\section{The weak-signal assumption in the biased Kerr picture of the Pockels effect}

\subsection{Statement}

Let a cubic crystal carry a polarisation $P_0>0$ along the cubic axis 3, and let a further field $e$, the signal, be applied. The quadratic electro-optic law of the cubic phase then gives the linear coefficients
\begin{equation}
r_{33}=2g_{11}\chi_3P_0,\qquad r_{13}=2g_{12}\chi_3P_0,\qquad r_{42}=2g_{44}\chi_1P_0,
\label{eq:pockels}
\end{equation}
with $\chi_3=\varepsilon_0(\varepsilon_{33}-1)$ and $\chi_1=\varepsilon_0(\varepsilon_{11}-1)$. In a ferroelectric $P_0$ is the spontaneous polarisation $P_s$; in a paraelectric crystal it is induced by a dc bias field $E_0$. The assumption examined here is that the signal is weak, so that terms beyond the first order in $e$ are dropped.

When the assumption is dropped and the signal is parallel to axis 3, the change of the impermeability is
\begin{equation}
\Delta\eta_{33}=r_{33}\,e\,(1+\delta+\dots),\qquad
\delta=\frac e2\,\frac{d\ln r_{33}}{dE_0}.
\label{eq:general}
\end{equation}
The component $\Delta\eta_{11}$ has the same $\delta$. For a paraelectric crystal with the field law $E=\alpha P+\beta P^3$, where $\alpha>0$ and $\beta>0$, define
\begin{equation}
P_*=\sqrt{\frac{\alpha}{3\beta}},\qquad E_*=\frac43\,\alpha P_*,\qquad p=\frac{P_0}{P_*}.
\label{eq:scales}
\end{equation}
Then
\begin{equation}
\delta=\frac{2}{3}\,\frac{e}{E_*}\,\frac{1-p^2}{p\,(1+p^2)^2}.
\label{eq:delta}
\end{equation}
For a signal along the bias the correction is positive below $E_0=E_*$, zero at $E_*$ and negative above it. The field $E_*$ is also the bias at which $r_{33}$ has its largest magnitude. For a signal perpendicular to the bias, the component $\Delta\eta_{23}$ read by $r_{42}$ has no correction of first relative order in $e$; its first correction is of order $e^2$.

\subsection{Conventions and premises}

The impermeability is $\eta_{ij}=(1/n^2)_{ij}$, and the law of the cubic phase is $\Delta\eta_{ij}=g_{ijkl}P_kP_l$, summed over $k$ and $l$, with the unpolarised crystal as reference. The contracted coefficients are $g_{11}=g_{3333}$, $g_{12}=g_{1133}$ and $g_{44}=g_{2323}$, without a factor of two absorbed in $g_{44}$. The linear coefficients follow from $\Delta\eta_{33}=r_{33}e_3$, $\Delta\eta_{11}=r_{13}e_3$ and $\Delta\eta_{23}=r_{42}e_2$, where $\Delta\eta$ is now counted from the biased state.

The fields are macroscopic fields inside the crystal. The signal is slow enough for the polarisation to follow its static law. The coefficients $g$, $\alpha$ and $\beta$ all refer to zero stress, and the polarisation is uniform. The permittivities in \eqref{eq:pockels} are differential ones, taken at the bias.

\subsection{Where the assumption enters}

With the signal along axis 3 the polarisation is $P_0+\Delta P$, and
\begin{equation}
\Delta\eta_{33}=g_{11}\left[(P_0+\Delta P)^2-P_0^2\right]
=g_{11}\left[2P_0\Delta P+(\Delta P)^2\right].
\label{eq:square}
\end{equation}
The coefficient $r_{33}$ in \eqref{eq:pockels} results from two steps. The square $(\Delta P)^2$ is dropped, and $\Delta P$ is replaced by $\chi_3e$. Both steps discard terms of order $e^2$, so a consistent first correction has to restore both.

The same bracket, multiplied by $g_{12}$, gives $\Delta\eta_{11}$. It also governs the birefringence. To first order in the impermeability changes,
\begin{equation}
n_e-n_o=-\frac{n^3}{2}(g_{11}-g_{12})P_3^2,
\label{eq:biref}
\end{equation}
where $n$ is the index of the unpolarised crystal. The signal-induced change of \eqref{eq:biref} is proportional to $P_3^2-P_0^2$ and therefore has the same relative correction $\delta$.

\subsection{Proof of the longitudinal correction}

\paragraph{General form.} Let $\chi_3=dP/dE$ at the bias and $\chi_3'=d\chi_3/dE_0$. Taylor's theorem gives
\begin{equation}
\Delta P=\chi_3e+\frac12\chi_3'e^2+\dots
\end{equation}
Insertion into \eqref{eq:square} yields
\begin{equation}
\Delta\eta_{33}=g_{11}\left[2P_0\chi_3e+\left(\chi_3^2+P_0\chi_3'\right)e^2+\dots\right].
\end{equation}
Division of the second term by the first gives
\begin{equation}
\delta=\frac e2\left(\frac{\chi_3}{P_0}+\frac{\chi_3'}{\chi_3}\right).
\label{eq:twoparts}
\end{equation}
Since $dP_0/dE_0=\chi_3$, the bracket is the derivative of $\ln(P_0\chi_3)$. This proves \eqref{eq:general} for constant $g_{11}$ and a smooth law $P(E)$. The first part of \eqref{eq:twoparts} comes from the square $(\Delta P)^2$, the second from the curvature of $P(E)$.

\paragraph{Quartic free energy.} The field law $E=\alpha P+\beta P^3$ gives
\begin{equation}
\chi_3=\frac{1}{\alpha+3\beta P_0^2},\qquad \chi_3'=-6\beta P_0\chi_3^3,
\end{equation}
and hence
\begin{equation}
\delta=\frac{\chi_3e}{2P_0}\left(1-6\beta P_0^2\chi_3\right).
\label{eq:landau}
\end{equation}
With the scales \eqref{eq:scales}, $3\beta P_0^2=\alpha p^2$, so that $\chi_3=1/[\alpha(1+p^2)]$ and
\begin{equation}
1-6\beta P_0^2\chi_3=1-\frac{2p^2}{1+p^2}=\frac{1-p^2}{1+p^2}.
\end{equation}
Together with $\alpha P_*=3E_*/4$ this turns \eqref{eq:landau} into \eqref{eq:delta}.

\paragraph{Polarisation at a given bias.} In scaled form the field law reads
\begin{equation}
\frac{E_0}{E_*}=\frac{3p+p^3}{4}.
\label{eq:cubic}
\end{equation}
Setting $p=2\sinh\theta$ and using $\sinh3\theta=3\sinh\theta+4\sinh^3\theta$ gives $\sinh3\theta=2E_0/E_*$, and therefore
\begin{equation}
p(E_0)=2\sinh\left[\frac13\,\mathrm{arsinh}\frac{2E_0}{E_*}\right].
\label{eq:solution}
\end{equation}
At $p=1$ equation \eqref{eq:cubic} gives $E_0=E_*$. The coefficient $r_{33}$ is proportional to $p/(1+p^2)$, whose maximum for $p>0$ lies at $p=1$. This proves the statements about $E_*$.

\paragraph{Limits in the bias.} For $E_0\ll E_*$, equation \eqref{eq:cubic} becomes $p=4E_0/(3E_*)$, and $\delta$ tends to $e/(2E_0)$. For $E_0\gg E_*$ it becomes $p^3=4E_0/E_*$, and $\delta$ tends to $-e/(6E_0)$. At $E_0=0$ the linear term vanishes, and the leading response is $\Delta\eta_{33}=g_{11}e^2/\alpha^2$.

\paragraph{Spontaneous polarisation.} Equation \eqref{eq:landau} also holds for $\alpha<0$ at a stable state with $\chi_3>0$. Without bias, $P_s^2=-\alpha/\beta$ and $\chi_3=1/(2\beta P_s^2)$, so that
\begin{equation}
\delta=-\frac{\chi_3e}{P_s}.
\label{eq:ferro}
\end{equation}
In this ferroelectric the curvature part is $-3$ times the part from the square, and a signal along $P_s$ lowers the response per unit field.

\subsection{The next term}

Equation \eqref{eq:cubic} gives $dp/dE_0=4/[3E_*(1+p^2)]$. Repeated differentiation of $p^2$ with this rule gives the next relative term,
\begin{equation}
\delta_3=\frac{32}{27}\left(\frac{e}{E_*}\right)^2\frac{p^2-2}{(1+p^2)^4},
\label{eq:third}
\end{equation}
in $\Delta\eta_{33}=r_{33}e(1+\delta+\delta_3+\dots)$. At $E_0=E_*$, where $\delta=0$, the leading relative deviation is $\delta_3=-(2/27)(e/E_*)^2$.

The term $\delta$ is odd in $e$ and $\delta_3$ is even. Half the difference of the readings at $+e$ and $-e$ is therefore $r_{33}e(1+\delta_3+\dots)$, from which the first correction has cancelled.

\subsection{Size in biased paraelectric SrTiO$_3$}

The low-temperature crystal is represented by a cubic model with an assumed zero-bias permittivity of 10000 and an assumed coefficient $\beta$ of 8 × 10⁹ V\,m$^5$/C$^3$. The results below belong to this model. The zero-bias permittivity fixes $\alpha=1/[\varepsilon_0(\varepsilon(0)-1)]$, and \eqref{eq:scales} gives
\[
P_*=\text{0.0217 C/m}^2,\qquad E_*=\text{3270 V/cm}.
\]

Take a signal of 200 V/cm along the bias. The table lists the polarisation from \eqref{eq:solution}, the differential permittivity $\varepsilon_{33}=1+(\varepsilon(0)-1)/(1+p^2)$ and the correction $\delta$ from \eqref{eq:delta}. The last column is the full relative deviation from the linear law,
\begin{equation}
D=\frac{p(E_0+e)^2-p(E_0)^2}{2\,p(E_0)\,p'(E_0)\,e}-1,
\label{eq:full}
\end{equation}
where $p'=dp/dE_0$ and no power of $e$ has been dropped.

\begin{center}
\begin{tabular}{ccccc}
$E_0$ (V/cm) & $P_0$ (C/m$^2$) & $\varepsilon_{33}$ & $\delta$ (\%) & $D$ (\%)\\
\hline
1000 & 0.00843 & 8690 & 6.73 & 6.28\\
2000 & 0.0152 & 6700 & 1.33 & 1.20\\
5000 & 0.0283 & 3710 & −0.300 & −0.303\\
10000 & 0.0407 & 2210 & −0.268 & −0.267\\
\end{tabular}
\end{center}

The first two biases lie below $E_*$ and have a positive correction; the last two lie above it and have a negative one.

At 1000 V/cm the part of $\delta$ from the square is 9.13\,\%, and the part from the curvature is −2.39\,\%. At 5000 V/cm the square alone would give 1.16\,\%, whereas the sum is −0.300\,\%. Restoring the square without the curvature there gives the wrong sign.

The plot below shows both parts and their sum $\delta$ against the bias for the low-temperature model, with the signal along the bias held at 200 V/cm. The part from the square is the larger in magnitude below $E_*$ and the part from the curvature above it, so the sum changes sign at $E_*$.

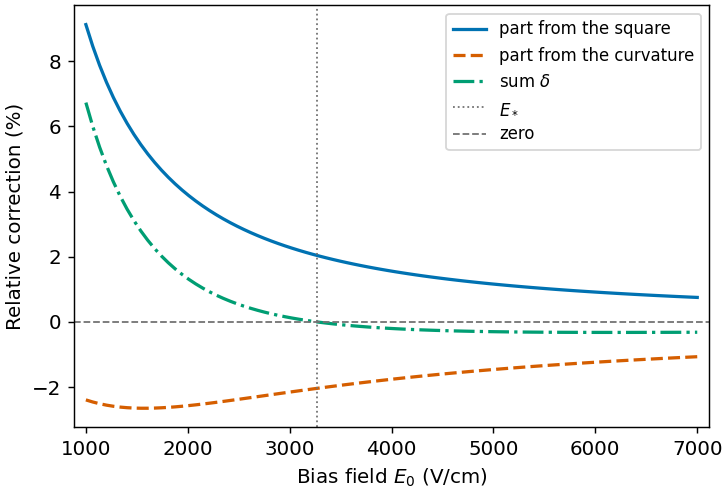

Since $\delta$ is proportional to $e$, a prescribed bound on $|\delta|$ fixes the largest signal at any bias other than $E_*$. For a bound of 1\,\% at a bias of 1000 V/cm it is 29.7 V/cm.

\paragraph{Role of the permittivity.} From \eqref{eq:scales},
\begin{equation}
E_*=\frac{4\,\alpha^{3/2}}{3\sqrt{3\beta}}\propto\left[\varepsilon(0)-1\right]^{-3/2}
\end{equation}
at fixed $\beta$. With the compiled room-temperature static dielectric constant of SrTiO$_3$, 310 (listed by Hong, 2013), taken as the zero-bias value and with the same assumed $\beta$, the field $E_*$ becomes 6.01 × 10⁵ V/cm. At the bias of 1000 V/cm and the signal of 200 V/cm the correction is then 10.0\,\%, against 6.73\,\% for the low-temperature model. The higher permittivity thus lowers the correction at this bias, because the negative curvature part offsets more of the square.

\subsection{Signal perpendicular to the bias}

Let the signal lie along axis 2 while $E_0$ along axis 3 is held fixed. The law of the cubic phase gives
\begin{equation}
\Delta\eta_{23}=(g_{2323}+g_{2332})P_2P_3=2g_{44}P_2P_3.
\end{equation}
Replacing $P_3$ by $P_0$ and $P_2$ by $\chi_1e$ yields $r_{42}$. Reflection of axis 2 reverses $e$ and $P_2$ but leaves $P_3$ unchanged. The product $P_2P_3$ is therefore odd in $e$, and a term in $e^2$ is absent.

To obtain the first correction, let the free energy of the cubic phase, including a coupling between the two polarisation components, be for $P_1=0$
\begin{equation}
F=\frac\alpha2(P_2^2+P_3^2)+\frac\beta4(P_2^4+P_3^4)+\frac{\kappa\beta}{2}P_2^2P_3^2,
\end{equation}
with $\kappa>0$. With $p_i=P_i/P_*$, the conditions $E_i=\partial F/\partial P_i$ become
\begin{equation}
\frac{4E_0}{E_*}=3p_3+p_3^3+\kappa p_3p_2^2,\qquad
\frac{4e}{E_*}=3p_2+p_2^3+\kappa p_2p_3^2.
\label{eq:pair}
\end{equation}
To first order in $e$ the second condition gives $p_2=t$ with
\begin{equation}
t=\frac{4e}{E_*(3+\kappa p^2)}.
\end{equation}
To second order the first condition gives
\begin{equation}
p_3=p-\frac{\kappa p\,t^2}{3(1+p^2)}.
\end{equation}
Inserting this into the second condition gives, to third order,
\begin{equation}
p_2=t-\frac{t^3}{3+\kappa p^2}\left[1-\frac{2\kappa^2p^2}{3(1+p^2)}\right].
\end{equation}
The product of the last two expressions is $p_2p_3=pt(1+\delta_\perp+\dots)$, with
\begin{equation}
\delta_\perp=-\frac{16}{3}\left(\frac e{E_*}\right)^2
\frac{3(1+\kappa)+(3-\kappa^2)p^2}{(1+p^2)(3+\kappa p^2)^3}.
\label{eq:perp}
\end{equation}

For an assumed coupling ratio $\kappa$ of 0.5, a bias of 1000 V/cm and a signal of 200 V/cm, equation \eqref{eq:perp} gives −0.293\,\%. The magnitude is less than a tenth of the longitudinal correction at the same two fields.

\subsection{Consequence for an alternating signal}

Let the signal along the bias be $e=e_m\cos\omega t$, and let $\delta_m$ be the value of \eqref{eq:delta} at $e=e_m$. To second order in $e_m$,
\begin{equation}
\Delta\eta_{33}=r_{33}e_m\left[\cos\omega t+\frac{\delta_m}{2}\left(1+\cos2\omega t\right)\right].
\end{equation}
The weak-signal assumption thus suppresses a steady shift and a second harmonic, each with the relative amplitude $|\delta_m|/2$. For an amplitude of 200 V/cm at a bias of 1000 V/cm this is 3.37\,\% of the fundamental. Both contributions vanish to this order at $E_0=E_*$, where $r_{33}$ is stationary with respect to the bias.